# Spreading resistance of a flat circular contact

**Result.** A flat equipotential disc of radius $a$ on a uniform half-space of resistivity $\rho$ has the spreading resistance

$$R_s=\frac{\rho}{4a}.$$

Two identical contacts in series, with centres a distance $d$ apart, have a total resistance that tends to $\rho/(2a)$ as $d/a\to\infty$.

**Premises and conventions.** The half-space $z\ge 0$ is isotropic and ohmic, and the current is steady. No current crosses the surface $z=0$ outside the contacts. The potential $V$ vanishes at infinity. The current $I$ and the surface current density $j$ are positive when they enter the half-space. For a single contact at potential $V_0$, $R_s=V_0/I$. Admitted fields fall off at least as fast as the inverse distance, with current densities that fall off at least as fast as its inverse square. At a contact rim the potential stays bounded, and the current density grows no faster than the inverse square root of the distance to the rim.

The proof is a chain of problems. Each solution states its answer first and then derives it.

## Problem 1: current entering at a point

A current $I$ enters the half-space at one surface point. Find the potential at distance $s$, and extend it to a current density $j$ spread over part of the surface.

### Solution

**Answer.**

$$V=\frac{\rho I}{2\pi s},\qquad V(P)=\frac{\rho}{2\pi}\int\frac{j\,dA}{s},$$

where $s$ in the integral is the distance from $P$ to the element $dA$.

**Proof.** Take a radial current density $J(s)$. At every point of the plane $z=0$ other than the source, the radial direction lies in that plane, so the insulation condition holds. The full current crosses each hemisphere about the source:

$$2\pi s^2J=I.$$

Ohm's law gives $J=-(1/\rho)\,dV/ds$. Hence $dV/ds=-\rho I/(2\pi s^2)$, and integration from infinity, where $V=0$, gives the first formula. The equations are linear, so the potentials of the elements $j\,dA$ add, which gives the second.

## Problem 2: a density with equal chord integrals

On the disc $r<a$ let

$$j(r)=\frac{I}{2\pi a\sqrt{a^2-r^2}}.$$

Show that this density carries the current $I$, and find its line integral along any chord.

### Solution

**Answer.** The total current is $I$, and every chord gives $\int j\,ds=I/(2a)$, whatever its length.

**Proof.** The total current is

$$\int_0^a 2\pi r\,j\,dr=\frac{I}{a}\int_0^a\frac{r\,dr}{\sqrt{a^2-r^2}}=\frac{I}{a}\Big[-\sqrt{a^2-r^2}\Big]_0^a=I.$$

Let $s$ be a length coordinate along the chord, with ends $s_1<s_2$ on the rim. Along this line $a^2-r^2$ is a quadratic in $s$ with leading coefficient $-1$ and zeros $s_1$ and $s_2$. Therefore

$$a^2-r^2=(s_2-s)(s-s_1).$$

Substitute $s=\tfrac12(s_1+s_2)+\tfrac12(s_2-s_1)\sin\theta$. The root becomes $\tfrac12(s_2-s_1)\cos\theta$, which cancels against $ds$:

$$\int_{s_1}^{s_2}\frac{ds}{\sqrt{(s_2-s)(s-s_1)}}=\int_{-\pi/2}^{\pi/2}d\theta=\pi.$$

Multiplication by $I/(2\pi a)$ gives $I/(2a)$.

## Problem 3: the surface potential

Find the potential that the density of Problem 2 produces at a surface point $P$ at distance $p$ from the disc centre.

### Solution

**Answer.**

$$V(p)=\begin{cases}\dfrac{\rho I}{4a}, & p\le a,\\[2ex]\dfrac{\rho I}{2\pi a}\arcsin\dfrac{a}{p}, & p\ge a.\end{cases}$$

**Proof.** Use polar coordinates $(s,\varphi)$ centred on $P$. Then $dA=s\,ds\,d\varphi$, and the factor $s$ cancels the distance in Problem 1:

$$V=\frac{\rho}{2\pi}\int d\varphi\int j\,ds.$$

For $p<a$, the rays in directions $\varphi$ and $\varphi+\pi$ together form one full chord. The chords are counted once when $\varphi$ runs over an interval of length $\pi$, so

$$V=\frac{\rho}{2\pi}\cdot\pi\cdot\frac{I}{2a}=\frac{\rho I}{4a}.$$

For $p>a$, a ray meets the disc if its angle to the line towards the centre is less than $\arcsin(a/p)$. Each such ray contains one full chord. The angular range is $2\arcsin(a/p)$, which gives the second case. At $p=a$ both expressions equal $\rho I/(4a)$.

## Problem 4: the spreading resistance

Show that an equipotential disc has $R_s=\rho/(4a)$.

### Solution

**Answer.** The density of Problem 2 is the one that an equipotential disc injects, and $R_s=V_0/I=\rho/(4a)$.

**Proof.** By Problem 3 this density holds the whole disc at $V_0=\rho I/(4a)$. By Problem 1 its field satisfies the insulation condition and vanishes at infinity. It remains to show that no second field has the same disc potential.

Let $w$ be the difference of two such fields. Since $\nabla^2w=0$, the volume integral of $|\nabla w|^2$ equals a boundary integral of $w$ times its outward normal derivative. On the disc $w=0$, and on the insulated surface the normal derivative is zero. On a large hemisphere the integrand falls at least as fast as the inverse cube of the radius, while the area grows as its square. On a small tube around the rim the area shrinks as the tube radius, while the derivative grows no faster than its inverse square root. All contributions vanish, so $\nabla w=0$, and $w=0$ because it vanishes at infinity.

## Problem 5: two contacts in series

A current $I$ enters through contact 1 and leaves through contact 2. Both are equipotential discs of radius $a$, with centre distance $d>2a$. Bound the total resistance $R_{12}$.

### Solution

**Answer.**

$$\frac{\rho}{2a}\left[1-\frac2\pi\arcsin\frac{a}{d-a}\right]\le R_{12}\le\frac{\rho}{2a}\left[1-\frac2\pi\arcsin\frac{a}{d+a}\right].$$

Both bounds tend to $\rho/(2a)$ as $d/a\to\infty$. To first order in $a/d$, both equal $\rho/(2a)-\rho/(\pi d)$.

**Proof.** Let $\psi$ be the true potential, with surface density $j_\psi$. Exchanging the contacts reverses the sign of the field, so the contact potentials are $U$ and $-U$, and $R_{12}=2U/I$.

Let $\phi$ be the trial potential obtained by adding the isolated-disc densities of Problem 2, with current $I$ at contact 1 and $-I$ at contact 2. By Problem 3, on contact 1

$$\phi=\frac{\rho I}{4a}-\frac{\rho I}{2\pi a}\arcsin\frac ap,\qquad d-a\le p\le d+a,$$

where $p$ is the distance from the centre of contact 2.

Green's second identity, with the remote and rim terms vanishing as in Problem 4, gives over both contacts

$$\int\phi\,j_\psi\,dA=\int\psi\,j_\phi\,dA=UI+(-U)(-I)=2UI.$$

Both $\phi$ and $j_\psi$ change sign when the contacts are exchanged, so the two contacts contribute equally on the left. Hence

$$U=\frac1I\int_{1}\phi\,j_\psi\,dA.$$

Reflection in the plane $z=0$ extends $\psi$ to a function that is harmonic outside the discs. By the maximum principle $\psi\le U$ everywhere, so the potential cannot rise on leaving contact 1, and $j_\psi\ge0$ there. Since $j_\psi$ integrates to $I$ over contact 1, $U$ is a weighted mean of $\phi$ and lies between its values at $p=d-a$ and $p=d+a$. Multiplication by $2/I$ gives the bounds.

The two bounds on $R_{12}$ are compared with their common first-order form and with the limit for remote contacts, all in units of $\rho/(2a)$ and as functions of $d/a$. The bounds lie far apart when the contacts nearly touch, and they close in on the first-order curve between them as the distance grows. They draw together faster than they approach the limit, so the mutual influence of the contacts remains visible where the bounds almost coincide.

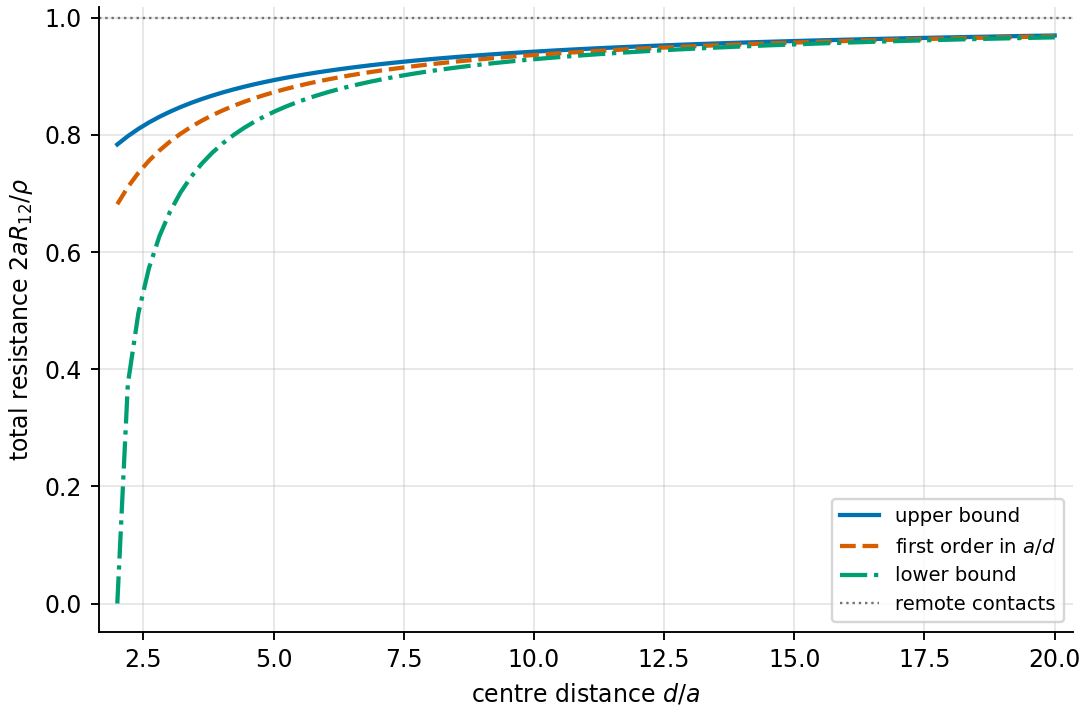

## Problem 6: probe contacts on a germanium substrate

Two flat circular probe contacts, each 2 µm in diameter, stand on a germanium substrate with their centres 100 µm apart. A hypothetical reading gives a total resistance of 5000 Ω, taken as exact. The substrate is modelled as a uniform half-space, and the resistances of the probes, leads and interfaces are assumed to be zero. Find the resistivity and the spreading resistance of one isolated contact.

### Solution

**Answer.** The resistivity lies between 1.0063 and 1.0065 Ω cm. The spreading resistance of one isolated contact lies between 2515.9 and 2516.2 Ω.

**Proof.** The radius is half the diameter, $a=$ 1 µm. The limiting formula for remote contacts gives the first estimate

$$\rho_0=2aR_{12},$$

which is 1.0000 Ω cm. Solving the bounds of Problem 5 for the resistivity gives

$$\frac{\rho_0}{1-\frac2\pi\arcsin\frac{a}{d+a}}\le\rho\le\frac{\rho_0}{1-\frac2\pi\arcsin\frac{a}{d-a}},$$

and hence the stated interval. Division by $4a$ gives the interval for $R_s$.

The first estimate lies below the model's resistivity by at least 0.630 % and at most 0.643 %. These percentages are the values of $\frac2\pi\arcsin\frac{a}{d\pm a}$, and they express the mutual influence of the two contacts.